Optimal multi-wavelength end-point contrast under common-mode noise

1. Premises

I want the weighted sum of M optical emission channels that best tells a film still being etched from a film that has cleared, and I want to know how the answer depends on the noise that the channels share. I take M ≥ 2. The reading xᵢ of channel i is its intensity minus its mean intensity before the end point, divided by that mean, so every reading is a pure number. Vectors are columns, ᵀ marks the transpose, I is the M × M unit matrix and u is the column of M ones. A sum Σ runs over all channels unless I say otherwise.

(A) The etch has two states, h = 0 before the end point and h = 1 after it. The readings are

x = h d + n.   (1)

Here n is the noise, and the fixed vector d ≠ 0 is the end-point signature. In this model a product line dims when the film clears (dᵢ < 0), an etchant line brightens (dᵢ > 0) and a reference line keeps its mean (dᵢ = 0).

(B) The noise has zero mean and the same covariance in both states. Every channel has the variance s² > 0, and every pair of different channels has the correlation coefficient c, with 0 ≤ c < 1. The covariance matrix C = ⟨n nᵀ⟩, where the brackets denote the mean, therefore has s² on the diagonal and c s² elsewhere:

C = s² [(1 − c) I + c u uᵀ].   (2)

(C) The baselines, d, s and c are known. I decide between the states from one simultaneous reading of all channels, through the number y = wᵀx with fixed real weights w ≠ 0.

To connect (2) with common-mode noise, I write nᵢ = g + eᵢ. The part g is shared by all channels and has the variance τ². The private parts eᵢ have the variance σ² and are uncorrelated with each other and with g. Then ⟨nᵢ²⟩ = σ² + τ², while ⟨nᵢnⱼ⟩ = τ² for i ≠ j. This reproduces (2) with

τ² = c s²,   σ² = (1 − c) s².   (3)

So c is the shared fraction of each channel's variance, and the condition c < 1 says that each channel keeps some private noise.

2. The quantity to maximise

By (1), the mean of y is 0 before the end point and wᵀd after it. In either state y departs from its mean by wᵀn, whose variance is ⟨wᵀn nᵀw⟩ = wᵀCw. I define the signal-to-noise ratio as the size of the step in the mean divided by the standard deviation of y in one state:

SNR²(w) = (wᵀd)²/(wᵀCw).   (4)

Multiplying w by a nonzero number multiplies numerator and denominator by the same factor. The direction of w is thus what I have to find, and I may fix its scale and overall sign as I like.

3. Inverting the covariance

I introduce the two symmetric matrices

P = u uᵀ/M,   Q = I − P.

P replaces each entry of a vector by the average of all entries, and Q subtracts that average. I call Px the common part of x and Qx the differential part. Since uᵀu = M, I have P² = P. It follows that Q² = I − 2P + P = Q and that PQ = QP = P − P² = 0.

Substituting I = P + Q and u uᵀ = M P into (2) gives

C = λ₊ P + λ₋ Q,
λ₊ = s² [1 + (M − 1)c],   λ₋ = s² (1 − c).   (5)

The direction u is an eigenvector with the eigenvalue λ₊, and the M − 1 directions perpendicular to it share the eigenvalue λ₋. Premise (B) makes both eigenvalues positive. Hence wᵀCw = λ₊|Pw|² + λ₋|Qw|² is positive for every w ≠ 0, and the denominator of (4) cannot vanish.

The inverse is

C⁻¹ = P/λ₊ + Q/λ₋,   (6)

because multiplying (6) by (5) removes the cross terms and leaves P + Q = I. To return to I and u, I put Q = I − P in (6) and use λ₊ − λ₋ = M c s²:

C⁻¹ = [I − (1 − λ₋/λ₊) P]/λ₋ = [I − (M c s²/λ₊) P]/λ₋.

With P = u uᵀ/M this becomes

C⁻¹ = (I − κ u uᵀ)/[s² (1 − c)],   κ = c/[1 + (M − 1)c].   (7)

4. The best weights

I define

v = C⁻¹d,   K = dᵀC⁻¹d = vᵀd.

By (6), K = |Pd|²/λ₊ + |Qd|²/λ₋, which is positive because d ≠ 0. Since Cv = d, I also have vᵀCv = K.

Now I take any w and split it as

w = a v + r,   a = wᵀd/K.

This choice of a gives rᵀd = wᵀd − aK = 0, so the remainder r carries no signal. It also gives rᵀCv = rᵀd = 0, so the cross term drops out of the variance:

wᵀd = aK,   wᵀCw = a²K + rᵀCr.

Inserting these into (4), I obtain

SNR²(w) = a²K²/(a²K + rᵀCr) ≤ K.   (8)

The inequality holds because rᵀCr ≥ 0. Since C is positive definite, equality requires r = 0, and r = 0 gives equality. The best weights are therefore the nonzero multiples of v, and the largest SNR² is K.

With the abbreviations S₁ = Σdᵢ and S₂ = Σdᵢ², I have uᵀd = S₁ and dᵀd = S₂. Applying (7) to d gives the weights

wᵢ ∝ dᵢ − κ S₁,   (9)

and multiplying by dᵀ once more gives K = (S₂ − κS₁²)/λ₋. Written out, this is the result I was after:

SNR²(best) = K = [Σdᵢ² − c (Σdᵢ)²/(1 + (M − 1)c)]/[s² (1 − c)].   (10)

It holds under premises (A) to (C), for any noise distribution with the covariance (2). At c = 0 it reduces to K = S₂/s², with weights proportional to the signature itself.

5. Which signatures profit from correlation

The two parts of the signature have the squared lengths |Pd|² = S₁²/M and |Qd|² = S₂ − S₁²/M. Equation (6) therefore puts the result in the form

K = (S₂ − S₁²/M)/λ₋ + (S₁²/M)/λ₊.   (11)

The first term is the differential contribution and the second is the common contribution. As c rises at fixed s, λ₋ falls and λ₊ rises, so a nonzero first term grows and a nonzero second term shrinks. To weigh them against each other I define the common fraction of the signature,

q = S₁²/(M S₂).

It lies between 0 and 1, because |Pd|² and |Qd|² are non-negative and add up to S₂. I also define the gain G as K divided by its value S₂/s² for uncorrelated channels with the same s and d. From (11) and (10),

G = (1 − q)/(1 − c) + q/[1 + (M − 1)c] = (1 − M q κ)/(1 − c).   (12)

For c > 0 the gain falls linearly with q, so its bounds are the values at the two ends:

1/[1 + (M − 1)c] ≤ G ≤ 1/(1 − c).   (13)

The lower bound belongs to q = 1, where all channels change by the same amount. Such a signature is parallel to the shared noise, and correlation reduces its SNR. The upper bound belongs to q = 0, that is, to Σdᵢ = 0. A nonzero signature with zero sum must contain both signs. Opposite changes in product and etchant lines thus profit most from correlation when the total fractional fall of the product lines equals the total fractional rise of the etchant lines.

For unbalanced changes I need the condition for any gain at all. Subtracting 1 from (12) and taking the common denominator gives

G − 1 = c [(M − 1)c − (Mq − 1)]/[(1 − c)(1 + (M − 1)c)].   (14)

The denominator is positive. For c > 0, then, G exceeds 1 if and only if

c > c* = (Mq − 1)/(M − 1).   (15)

Expanding S₁² shows that Mq − 1 = (S₁² − S₂)/S₂ equals 2/S₂ times the sum of dᵢdⱼ over all pairs i < j. If that pair sum is zero or negative, every positive correlation helps. If it is positive, a correlation between 0 and c* lowers the best SNR.

One product line and one etchant line, with all other channels unchanged, have a negative pair sum and so gain at every c > 0. I can also isolate the effect of the relative sign. If two lines change by the amounts α and β in size, S₂ is the same for either relative sign, while S₁² is (α − β)² for opposite changes and (α + β)² for like changes. By (10),

K(opposite) − K(like) = 4καβ/λ₋.   (16)

This advantage vanishes at c = 0 and is positive for c > 0. With more than two changing lines, the presence of both signs does not guarantee a gain. For M = 3 and d proportional to (−3, −3, 1), I find Mq = 25/19 and c* = 3/19, so G is below 1 for 0 < c < 3/19.

6. What is held fixed in the gain

G compares systems with the same total variance s², so raising c moves variance from the private parts into the shared part. To see the effect of adding shared noise to a given private noise, I use (3) to write λ₋ = σ² and λ₊ = σ² + Mτ². Then (11) reads

K = (S₂ − S₁²/M)/σ² + (S₁²/M)/(σ² + Mτ²).   (17)

At fixed σ, an increase of τ lowers K if S₁ ≠ 0 and leaves it unchanged if S₁ = 0. Added shared noise therefore cannot improve the contrast, and it cannot push K below the first term of (17).

That first term is what I get by cancelling the shared noise completely. The shared part enters y as gΣwᵢ, so cancellation means uᵀw = 0, or w = Qw. For such weights the signal is wᵀQd and the variance is λ₋|w|². If Qd ≠ 0, the Cauchy–Schwarz inequality makes w ∝ Qd the best of them, with

SNR²(zero-sum weights) = |Qd|²/λ₋ = (S₂ − S₁²/M)/λ₋.   (18)

The unrestricted optimum exceeds this by the common contribution S₁²/(Mλ₊).

7. One changing channel

I now let channel 1 dim by δ > 0 and let the other M − 1 channels be reference lines, so that d = (−δ, 0, …, 0)ᵀ. Then S₂ = S₁² = δ² and q = 1/M. Channel 1 read alone has SNR = δ/s whatever the value of c, so G is also the factor by which the best combination improves SNR² over that single channel. Equation (12) gives

G = (1 − κ)/(1 − c) = [1 + (M − 2)c]/[(1 − c)(1 + (M − 1)c)],
SNR(best) = (δ/s) √G.   (19)

Here c* = 0, so the reference lines improve the contrast for every c > 0, although their means do not change.

By (9), the weight of channel 1 is proportional to −δ(1 − κ) and that of each reference line to +δκ. Scaling the first weight to 1, I obtain

y = x₁ − b (x₂ + … + x_M),   b = κ/(1 − κ) = c/[1 + (M − 2)c].   (20)

I can check this without inverting a matrix. For any b, the mean of this y steps by −δ, so the best b is the one that minimises the variance. The shared noise enters with the factor 1 − (M − 1)b, and the private variances add with the squares of the weights:

V(b) = s² c [1 − (M − 1)b]² + s² (1 − c)[1 + (M − 1)b²].   (21)

Differentiating gives

dV/db = 2(M − 1)s² [b (1 + (M − 2)c) − c].

The derivative passes from negative to positive at the b of (20). Substituting that b gives

V = s² [1 − (M − 1)c²/(1 + (M − 2)c)] = s²/G,

in agreement with (19). The factor left on the shared noise is

1 − (M − 1)b = (1 − c)/[1 + (M − 2)c],   (22)

which is positive. The optimum thus stops short of full cancellation: beyond it, more subtraction brings in more private variance from the reference lines than it removes in shared variance. Full cancellation has b = 1/(M − 1), and (21) then gives V = s²(1 − c)M/(M − 1). Subtracting a single reference line with unit weight also cancels g and leaves two private parts, so that V = 2s²(1 − c).

8. From contrast to error probability

To turn an SNR into a probability of a wrong decision, I add one premise.

(D) The noise is jointly Gaussian, and the two states are equally probable before the reading.

The total error probability is smallest if, for each x, I choose the state with the larger probability density, since the smaller density is then the one counted as error. The logarithm of the ratio of the densities after and before the end point is

−½ (x − d)ᵀC⁻¹(x − d) + ½ xᵀC⁻¹x = vᵀx − K/2.

I therefore declare the end point when vᵀx > K/2. The two means of vᵀx are 0 and K, so this rule uses the best weights of section 4 with a threshold midway between the means. Under (D), no other rule based on the same reading, linear or not, has a smaller total error probability.

For any weights with wᵀd ≠ 0, y is Gaussian, and the midway threshold lies SNR/2 standard deviations from each mean. A false call and a missed end point then have the same probability p. It is the integral of exp(−z²/2)/√(2π) from z = SNR/2 to infinity, and the substitution z = √2 t gives

p = ½ erfc[SNR/(2√2)].   (23)

9. Numerical illustration: the CN line in a nitride etch

I take a model nitride etch watched on M = 4 channels with c = 0.95. Channel 1 is the CN product line, and the other three are reference lines that do not change at the end point. As assumed parameters of the model I choose a noise of s = 0.01 and a CN drop of δ = 0.015, both as fractions of the baseline. Premises (A) to (D) apply. The weights and the gain follow from M and c, while the SNR values and error probabilities also rest on the assumed s and δ and are results of this model.

From (5), the common mode has the variance λ₊ = 3.85 s², and each differential mode has λ₋ = 0.0500 s². Equation (7) gives κ = 0.2468, and (20) gives the best combination

y = x₁ − 0.3276 (x₂ + x₃ + x₄).

By (22), the shared noise enters y with the factor 0.0172. The standard deviation of y is 0.00258, compared with s for the CN channel, and its mean still drops by δ. I declare the end point when y falls below −δ/2 = −0.00750.

With the variances of section 7 and the error probability (23), the four readouts compare as follows.

CN alone: V/s² = 1, SNR = 1.50, p = 0.227.

CN minus one reference line: V/s² = 0.100, SNR = 4.74, p = 0.00885.

CN minus the mean of the three reference lines: V/s² = 0.0667, SNR = 5.81, p = 0.00184.

Best combination: V/s² = 0.0664, SNR = 5.82, p = 0.00180.

The last two readouts differ in SNR² by the common contribution in (11), which is 0.43 % of K. The gain from (19) is G = 15.06. It stays below the bound 1/(1 − c) = 20 of a balanced product and etchant signature, because a change in CN alone has the common fraction q = 1/4. In this model the three unchanged channels raise the SNR of the CN end point by the factor √G = 3.88, from 1.50 to 5.82, and lower the error probability of a single reading from 22.7 % to 0.180 %.

The SNR of each of the four readouts is plotted against c on a logarithmic vertical axis, with M = 4, s = 0.01 and δ = 0.015 held fixed and the model value c = 0.95 marked. Subtracting one reference line improves on CN alone only for c > 1/2, and subtracting the mean of the three only for c > 1/4, because at weaker correlation the subtraction brings in more private variance than it removes in shared variance. The best combination never falls below the other readouts: it coincides with CN alone at c = 0 and approaches full cancellation by the mean of the references as c nears 1.

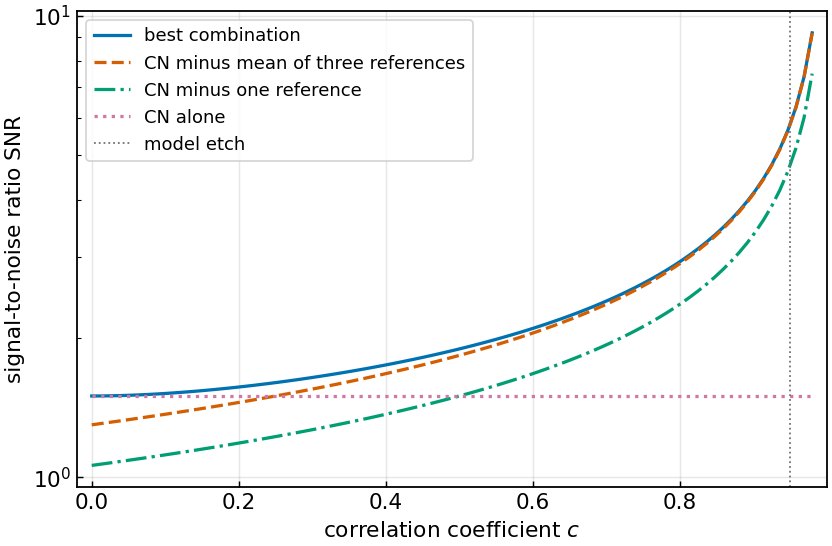

